# Coarse-grid correction factor for the indefinite shifted Hamiltonian

## 1. The linear problem inside the eigensolver

The formulas use Hartree atomic units, $\hbar=m_e=1$. The cell is a cube of edge $L$ with periodic boundaries. A grid of spacing $a$ has an even number $N_a=L/a$ of points per edge. Two grids are used: a fine one of spacing $h$ and a coarse one of spacing $H>h$. The Hamiltonian is written $\mathcal H_a$, to keep it apart from the spacing $H$. On either grid it is built from the second-order stencil and a real potential $V$:

$$
(\mathcal H_a u)(\mathbf x)=-\frac{1}{2a^2}\sum_{i=1}^{3}\big[u(\mathbf x+a\hat{\mathbf x}_i)-2u(\mathbf x)+u(\mathbf x-a\hat{\mathbf x}_i)\big]+V(\mathbf x)\,u(\mathbf x). \tag{1}
$$

Here $\hat{\mathbf x}_i$ is the unit vector along axis $i$. With the inner product $\langle u,v\rangle_a=a^3\sum_{\mathbf x}u^*(\mathbf x)\,v(\mathbf x)$ this operator is Hermitian. It therefore has orthonormal eigenvectors $u_j^a$, called modes, with real eigenvalues $\varepsilon_j^a$, called levels.

One step of inverse iteration with a real shift $\lambda$ takes a trial vector $f$ and solves

$$
A_h\,y=f,\qquad A_a=\mathcal H_a-\lambda .
$$

This multiplies component $j$ of $f$ by $1/(\varepsilon_j^h-\lambda)$, so it favours the states whose levels are closest to $\lambda$. To reach a state high in the occupied set, $\lambda$ has to lie above many other levels. The eigenvalues of $A_h$,

$$
d_j=\varepsilon_j^h-\lambda ,
$$

then take both signs, and $A_h$ is indefinite. We hold $\lambda$ fixed during the solve and take it to differ from every level of both grids, so that $A_h$ and $A_H$ can be inverted.

An approximate solution $\tilde y$ has the error $e=y-\tilde y$ and the residual $r=f-A_h\tilde y$. Substituting $f=A_hy$ gives the error equation

$$
(\mathcal H_h-\lambda)\,e=r. \tag{2}
$$

## 2. The coarse-grid correction

The correction solves Eq. (2) on the coarse grid in place of the fine one. It needs an interpolation $P$ from the coarse grid to the fine grid and a restriction $R$ in the opposite direction. We take $R$ to be the adjoint of $P$, so that $\langle v,Pw\rangle_h=\langle Rv,w\rangle_H$. There are three steps:

1. Restrict the residual, forming $Rr$.
2. Solve $A_H\,e_H=Rr$ directly on the coarse grid.
3. Interpolate and update, $\tilde y\leftarrow\tilde y+Pe_H$.

The update lowers the error by $Pe_H=PA_H^{-1}Rr$. Since $r=A_he$, the new error is $Ce$, with

$$
C=I-P\,(\mathcal H_H-\lambda)^{-1}R\,(\mathcal H_h-\lambda). \tag{3}
$$

Let the error be a single fine mode $u_j^h$. The rightmost factor multiplies it by $d_j$. Expand the restricted mode in coarse modes, $Ru_j^h=\sum_m w_{mj}u_m^H$. The coarse solve divides term $m$ by $\varepsilon_m^H-\lambda$. Taking the inner product with $u_j^h$, and moving $P$ to the other side as $R$, gives the part of the mode that survives:

$$
\langle u_j^h,Cu_j^h\rangle_h=1-(\varepsilon_j^h-\lambda)\sum_m\frac{|w_{mj}|^2}{\varepsilon_m^H-\lambda}. \tag{4}
$$

Each coarse level that overlaps the mode contributes a pole in $\lambda$. The poles sit at the coarse levels, whereas the zero of the prefactor sits at the fine level.

## 3. The factor for one smooth mode

We now adopt the premise of **matched transfers**. A set $J$ of fine modes, called the smooth modes, is paired one to one with coarse modes, and

$$
Ru_j^h=u_j^H,\quad Pu_j^H=u_j^h\quad(j\in J),\qquad Ru_j^h=0\quad(j\notin J). \tag{5}
$$

The operator $P=\sum_{j\in J}u_j^h\langle u_j^H,\cdot\,\rangle_H$ and its adjoint satisfy these relations for any potential. The sum in Eq. (4) then has a single term.

Follow a smooth mode through the three steps. Its residual is $d_ju_j^h$, and the restricted residual is $d_ju_j^H$. The coarse solution is $d_ju_j^H/(\varepsilon_j^H-\lambda)$. The interpolated correction is therefore

$$
Pe_H=\frac{\varepsilon_j^h-\lambda}{\varepsilon_j^H-\lambda}\,u_j^h. \tag{6}
$$

Subtracting it from the error $u_j^h$ gives $Cu_j^h=\gamma_ju_j^h$, with the **coarse-grid correction factor**

$$
\boxed{\;\gamma_j=1-\frac{\varepsilon_j^h-\lambda}{\varepsilon_j^H-\lambda}=\frac{\varepsilon_j^H-\varepsilon_j^h}{\varepsilon_j^H-\lambda}\;} \tag{7}
$$

The numerator is the amount by which the level moves between the grids. The denominator is the distance of the coarse level from $\lambda$. The correction amplifies the mode when the movement exceeds that distance:

$$
|\gamma_j|>1\iff|\varepsilon_j^H-\varepsilon_j^h|>|\varepsilon_j^H-\lambda|. \tag{8}
$$

A mode outside $J$ is removed by the restriction and receives no correction, so its factor is $\gamma_j=1$.

## 4. How far a level moves

### Constant potential

Take $V$ constant and choose the energy zero so that $V=0$. The modes are plane waves $L^{-3/2}e^{i\mathbf k\cdot\mathbf x}$ with $\mathbf k=2\pi\mathbf n/L$ and integer components $n_i$. We let $J$ contain the waves with $|n_i|<N_H/2$ in all three directions. Equation (5) then describes Fourier transfers: $R$ keeps these Fourier coefficients, and $P$ evaluates the same Fourier series on the fine grid.

Acting on a plane wave, the bracket in Eq. (1) gives the factor $e^{ik_ia}-2+e^{-ik_ia}=-2(1-\cos k_ia)$. The levels are therefore

$$
\varepsilon_{\mathbf k}^a=\sum_{i=1}^3t(k_i,a),\qquad t(k,a)=\frac{1-\cos ka}{a^2}. \tag{9}
$$

Expanding the cosine gives

$$
t(k,a)=\frac{k^2}{2}-\frac{k^4a^2}{24}+\frac{k^6a^4}{720}-\dots
$$

The term $k^2/2$ is the same on both grids and cancels in the difference. With the abbreviation $K_p=\sum_ik_i^p$,

$$
\varepsilon_{\mathbf k}^H-\varepsilon_{\mathbf k}^h=-\frac{H^2-h^2}{24}\,K_4+O(K_6H^4). \tag{10}
$$

Each direction contributes $-k_i^4(H^2-h^2)/24$ at leading order. We define the **drop** of a level as

$$
s_j=\varepsilon_j^h-\varepsilon_j^H .
$$

The sign of the drop, and bounds on it, follow without truncating a series. Differentiate $t$ with respect to the spacing:

$$
-\frac{\partial t}{\partial a}=\frac{g(|k|a)}{a^3},\qquad g(\theta)=2-2\cos\theta-\theta\sin\theta .
$$

The function $g$ has $g(0)=g'(0)=0$ and $g''(\theta)=\theta\sin\theta$. For a smooth mode $\theta=|k_i|a$ stays below $\pi$ at all spacings up to $H$. On $0<\theta<\pi$ the sine is positive and lies between $\theta-\theta^3/6$ and $\theta$. Integrating twice from zero shows that $g$ is positive and lies between $\theta^4/12-\theta^6/180$ and $\theta^4/12$.

Now divide by $a^3$, integrate over $a$ from $h$ to $H$, and sum over the directions:

$$
\frac{H^2-h^2}{24}K_4-\frac{H^4-h^4}{720}K_6\;\le\;s_{\mathbf k}\;\le\;\frac{H^2-h^2}{24}K_4 . \tag{11}
$$

Because $g$ is positive, every smooth mode with $\mathbf k\ne0$ has a positive drop, and the drop increases with $H$. The mode $\mathbf k=0$ has no drop, and Eq. (7) gives it the factor zero.

### Smooth potential

Let $V$ be smooth and periodic, and consider a nondegenerate level with normalised continuum eigenfunction $\psi_j$. Taylor expansion turns the stencil in Eq. (1) into

$$
-\frac12\nabla^2-\frac{a^2}{24}\sum_i\partial_i^4+O(a^4).
$$

First-order perturbation theory moves the level by the expectation value of the second term. Two integrations by parts turn $\int\psi_j^*\partial_i^4\psi_j$ into $\int|\partial_i^2\psi_j|^2$, with no boundary terms in a periodic cell. The difference between the two grids is

$$
s_j=\frac{H^2-h^2}{24}\sum_i\int|\partial_i^2\psi_j|^2\,d^3x+O(H^4). \tag{12}
$$

By Parseval's theorem, the sum of integrals is $K_4$ averaged over the Fourier components of the state. The leading term again lowers the level on the coarse grid.

## 5. The window of amplification

Take a smooth mode with $s_j>0$. Its coarse level satisfies $\varepsilon_j^H-\lambda=d_j-s_j$, so Eq. (7) becomes

$$
\gamma_j=\frac{s_j}{s_j-d_j}. \tag{13}
$$

The condition $|\gamma_j|>1$ reads $s_j^2>(s_j-d_j)^2$. Expanding the square gives $d_j(2s_j-d_j)>0$, which means

$$
0<d_j<2s_j,\qquad\text{that is,}\qquad \varepsilon_j^h-2s_j<\lambda<\varepsilon_j^h. \tag{14}
$$

Each level thus carries a **window** of shifts for which its mode is amplified. The window has width $2s_j$, is centred on the coarse level, and ends at the fine level. By Eq. (6) the correction equals the error times $d_j/(d_j-s_j)$, which distinguishes four cases:

| Distance of the fine level from $\lambda$ | Correction | Factor |
|---|---|---|
| $d_j<0$ | right sign, too small | $0<\gamma_j<1$ |
| $0<d_j<s_j$ | wrong sign | $\gamma_j>1$ |
| $s_j<d_j<2s_j$ | right sign, more than twice the error | $\gamma_j<-1$ |
| $d_j>2s_j$ | right sign, between once and twice the error | $-1<\gamma_j<0$ |

In the second case $\lambda$ lies between the coarse and the fine level, so the two grids disagree on the sign of the eigenvalue of the shifted operator. In both amplifying cases the fine level lies **above** $\lambda$. As $\lambda$ approaches a fine level from either side, $\gamma_j$ tends to one and the correction ceases to act on that mode.

## 6. The complete cycle

A two-grid cycle combines the correction with smoothing steps on the fine grid. We use the Richardson step $\tilde y\leftarrow\tilde y+\tau r$, with a step length $\tau>0$. It maps the error to $(I-\tau A_h)e$ and so multiplies mode $j$ by $1-\tau d_j$.

The smoother and the correction have the same eigenvectors. With $\nu\ge1$ smoothing steps in total, before and after the correction, one cycle therefore multiplies mode $j$ by

$$
\rho_j=(1-\tau d_j)^\nu\,\gamma_j. \tag{15}
$$

The modes form a basis, so the iteration converges for every starting error if and only if $|\rho_j|<1$ for all $j$.

From here on take $V=0$ and $\lambda>0$, and choose the smoother so that

$$
\tau\le\frac{h^2}{3},\qquad(1+\tau\lambda)^\nu\le2. \tag{16}
$$

The modes fall into four groups.

**Modes above $\lambda$ that the correction does not amplify.** These are the modes outside $J$ and the smooth modes with $d_j\ge2s_j$, and they have $|\gamma_j|\le1$. Equation (9) bounds all levels by $6/h^2$, so $0<d_j<6/h^2$. The first condition in Eq. (16) then gives $0<\tau d_j<2$. Hence $|1-\tau d_j|<1$, and these modes contract.

**Smooth modes below $\lambda$.** The smoother amplifies them, since $1-\tau d_j=1+\tau|d_j|>1$. No level is negative, so $|d_j|\le\lambda$. The function $(1+\tau|d|)^\nu$ is convex in $|d|$ and lies below its chord between $0$ and $\lambda$. The second condition in Eq. (16) then gives $(1+\tau|d_j|)^\nu\le1+|d_j|/\lambda$. For $s_j>0$, Eq. (13) yields

$$
0<\rho_j\le\frac{1+|d_j|/\lambda}{1+|d_j|/s_j}<1,
$$

where the last step uses $s_j\le\varepsilon_j^h<\lambda$. The mode $\mathbf k=0$ has $\rho_j=0$. The whole group contracts.

**Modes below $\lambda$ that are outside $J$.** They receive no correction, so $\rho_j=(1+\tau|d_j|)^\nu>1$. They diverge.

**Smooth modes whose window contains $\lambda$.** Put $z_j=\nu\tau s_j$ and suppose $z_j<1$. Consider the range

$$
0<d_j<\frac{2s_j}{1+z_j}. \tag{17}
$$

In it $\nu\tau d_j<2z_j/(1+z_j)<1$, so Bernoulli's inequality applies and gives $(1-\tau d_j)^\nu\ge1-\nu\tau d_j>0$. Therefore

$$
|\rho_j|\ge\frac{s_j-z_jd_j}{|s_j-d_j|}.
$$

For $d_j<s_j$ the right side exceeds one because $z_j<1$. For $d_j>s_j$ it exceeds one when $s_j-z_jd_j>d_j-s_j$, which is the upper limit in Eq. (17). The cycle thus diverges throughout that range. Smoothing narrows the window of Eq. (14) by no more than the factor $1/(1+z_j)$.

Together the four groups give a **convergence criterion**. The cycle converges if every mode below $\lambda$ is represented on the coarse grid and $\lambda$ lies in no window. It diverges if a mode below $\lambda$ is missing from the coarse grid, or if a smooth mode with $z_j<1$ satisfies Eq. (17).

## 7. Two ways to meet the criterion

### Limit the coarsest grid

The first part of the criterion requires $|k_i|<\pi/H$ for all components of all modes below $\lambda$.

For the second part, take a smooth mode at a distance $d_j=\Delta>0$ above $\lambda$. The correction reduces it when $2s_j<\Delta$. Since the drop increases with $H$, this holds up to the spacing $H_*$ at which $2s_j=\Delta$. Replacing the drop by its upper bound from Eq. (11) gives a sufficient condition in closed form:

$$
H<H_{\max}=\sqrt{h^2+\frac{12\,\Delta}{K_4}}. \tag{18}
$$

The bound implies $H_{\max}\le H_*$, and the two agree at leading order by Eq. (10). Each smooth mode above $\lambda$ imposes its own limit. For a wave along an axis $K_4=k^4\approx4\varepsilon^2$. At fixed $\Delta$ the allowed value of $H^2-h^2$ therefore falls as the inverse square of the kinetic energy, and states high in the spectrum need finer coarse grids.

### Project out the amplified modes

Let $S$ be a set of modes whose fine-grid eigenpairs are known. After each cycle, recompute the residual and add the update

$$
\tilde y\leftarrow\tilde y+\sum_{j\in S}u_j^h\,\frac{\langle u_j^h,r\rangle_h}{d_j}. \tag{19}
$$

Because $A_h$ is Hermitian, $\langle u_j^h,r\rangle_h=d_j\langle u_j^h,e\rangle_h$. The update thus subtracts from the error its components along the modes in $S$. The cycle factor becomes zero for those modes and remains $\rho_j$ for all others.

Convergence follows if $S$ contains every smooth mode whose window includes $\lambda$, together with any mode below $\lambda$ that the coarse grid lacks. By Eq. (14) the window modes lie above $\lambda$, so projecting out the states below the shift removes none of them. Equation (19) takes one inner product and one vector update per mode, or $2|S|N_h^3$ multiply-adds per cycle.

To see how $|S|$ scales, count the window modes near the sphere $|\mathbf k|=k_\lambda=\sqrt{2\lambda}$. We treat $\mathbf k$ as continuous, with density $(L/2\pi)^3$, and work to lowest order in $(k_\lambda H)^2$. The level rises with $|\mathbf k|$ at the rate $k_\lambda$, so these modes fill a shell of thickness $2s/k_\lambda$.

The fourth power of a direction cosine averages to $1/5$ over the sphere. Hence $K_4$ averages to $3k_\lambda^4/5$, and the mean drop is $\bar s=k_\lambda^4(H^2-h^2)/40$. The number of modes in the shell is

$$
N_{\mathrm{shell}}\approx\Big(\frac{L}{2\pi}\Big)^3\,4\pi k_\lambda^2\,\frac{2\bar s}{k_\lambda}=\frac{L^3k_\lambda^5\,(H^2-h^2)}{40\pi^2}. \tag{20}
$$

At fixed spacings and fixed shift this number grows in proportion to the cell volume. The number of grid points does too, so the cost of projecting out the shell grows as the square of the volume.

## 8. Numerical illustration: a model of a silicon cell

Consider a cell of 64 silicon atoms on a fine grid of 48³ points. The model has an assumed cell edge of 10.8 Å and an assumed 4 valence electrons per atom. With two electrons per state it has 128 occupied states. The potential is assumed constant, so all levels and factors below belong to this free-electron model and are not those of real silicon.

The fine spacing is $h$ = 0.225 Å. We compare coarse grids of 24³ points ($H=2h$) and 12³ points ($H=4h$), each used as the directly solved grid of a two-grid cycle.

The shift is $\lambda$ = 11.7 eV. A count with Eq. (9) finds 123 levels below it. A *family* $(n_1,n_2,n_3)$ denotes all waves obtained from these indices by permutations and sign changes. The first family above $\lambda$ is $(3,1,0)$, and it contains the highest occupied state.

The smoother has $\tau=h^2/4$ and $\nu$ = 4. Then $(1+\tau\lambda)^\nu$ = 1.08, so both conditions in Eq. (16) hold. The table follows from Eqs. (7), (9) and (15), with energies in eV.

| Family | $\varepsilon^h$ | $d$ | $s$ at $2h$ | $\gamma$ at $2h$ | $s$ at $4h$ | $\gamma$ at $4h$ | $\rho$ at $4h$ |
|---|---|---|---|---|---|---|---|
| (3,0,0) | 11.46 | -0.243 | 0.436 | 0.64 | 2.050 | 0.89 | 0.90 |
| (2,2,1) | 11.55 | -0.155 | 0.180 | 0.54 | 0.878 | 0.85 | 0.85 |
| (3,1,0) | 12.75 | 1.045 | 0.442 | -0.73 | 2.077 | 2.01 | 2.00 |
| (3,1,1) | 14.03 | 2.333 | 0.447 | -0.24 | 2.105 | -9.23 | -9.09 |
| (2,2,2) | 15.39 | 3.686 | 0.262 | -0.08 | 1.275 | -0.53 | -0.52 |
| (4,0,0) | 20.17 | 8.466 | 1.351 | -0.19 | 6.055 | -2.51 | -2.37 |

For the $(3,1,0)$ family, the leading term in Eq. (10) gives drops of 0.453 eV at $2h$ and 2.26 eV at $4h$. Both lie above the tabulated values, as Eq. (11) requires.

**The grid with $H=2h$ converges at this shift.** The modes below $\lambda$ have $|n_i|\le3$, so the coarse grid represents them all. By Eq. (9), the lower edge of a window is

$$
\varepsilon^h-2s=2\varepsilon^H-\varepsilon^h=\sum_i\frac{\cos k_ih\,(1-\cos k_ih)}{h^2}.
$$

No term is negative for a smooth mode. Each term is concave in $\cos k_ih$, so over $4\le|n_i|\le11$ it is smallest at one end of that range. The two end values are 17.5 eV and 17.1 eV, both above $\lambda$. No smooth mode with such a component has $\lambda$ in its window. A direct count over the remaining modes, those with all $|n_i|\le3$, finds none either, so the criterion of Section 6 is met.

This result depends on the shift. By Eq. (17), the same cycle diverges for any $\lambda$ between 11.86 eV and 12.75 eV, directly below the highest occupied level, unless the $(3,1,0)$ family is projected out.

A pole at the coarse level marks the centre of each window in the plot, which shows $|\gamma|$ from Eq. (7) against the shift for the $(3,1,0)$ family on both coarse grids, with $h$ = 0.225 Å. Both curves exceed one only inside their windows, which end at the fine level of 12.75 eV. Going from $H=2h$ to $H=4h$ widens the window from 0.88 eV to 4.15 eV, so that it takes in the shift of the table, $\lambda$ = 11.7 eV.

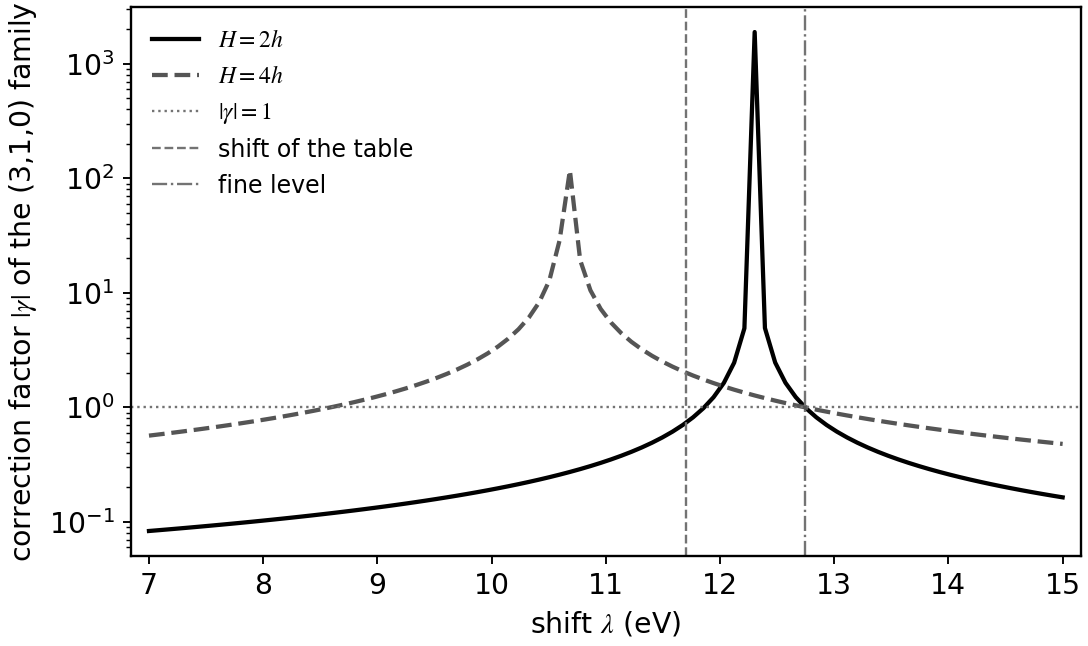

**The grid with $H=4h$ diverges.** The $(3,1,0)$ level drops through $\lambda$, and its correction has the wrong sign. The $(3,1,1)$ level drops by 2.10 eV and ends 0.228 eV above $\lambda$, so its correction overshoots. Five cycles multiply the magnitude of that error component by 6.2 × 10⁴.

A count over all smooth modes of this grid finds 312 whose window contains $\lambda$. Of these, 180 still have $|\rho|>1$ after smoothing, which is more than the number of occupied states. Projecting out all the window modes restores convergence at a cost of 6.9 × 10⁷ multiply-adds per cycle.

**The limit on the spacing.** For the $(3,1,0)$ family, $\Delta$ = 1.05 eV. For this family, Eq. (18) gives $H_{\max}$ = 0.475 Å, and solving $2s=\Delta$ with Eq. (9) gives $H_*$ = 0.480 Å. The closed form corresponds to 22.7 points per edge.

If $\Delta$ is instead assumed equal to the compiled fundamental gap of silicon, 1.12 eV (Wing 2021), Eq. (18) with the same model value of $K_4$ gives 22.1 points per edge. For the $(3,1,0)$ family alone, with either value of $\Delta$, Eq. (18) admits the first halving of the 48³ grid, to 24³ points, and does not admit the second, to 12³.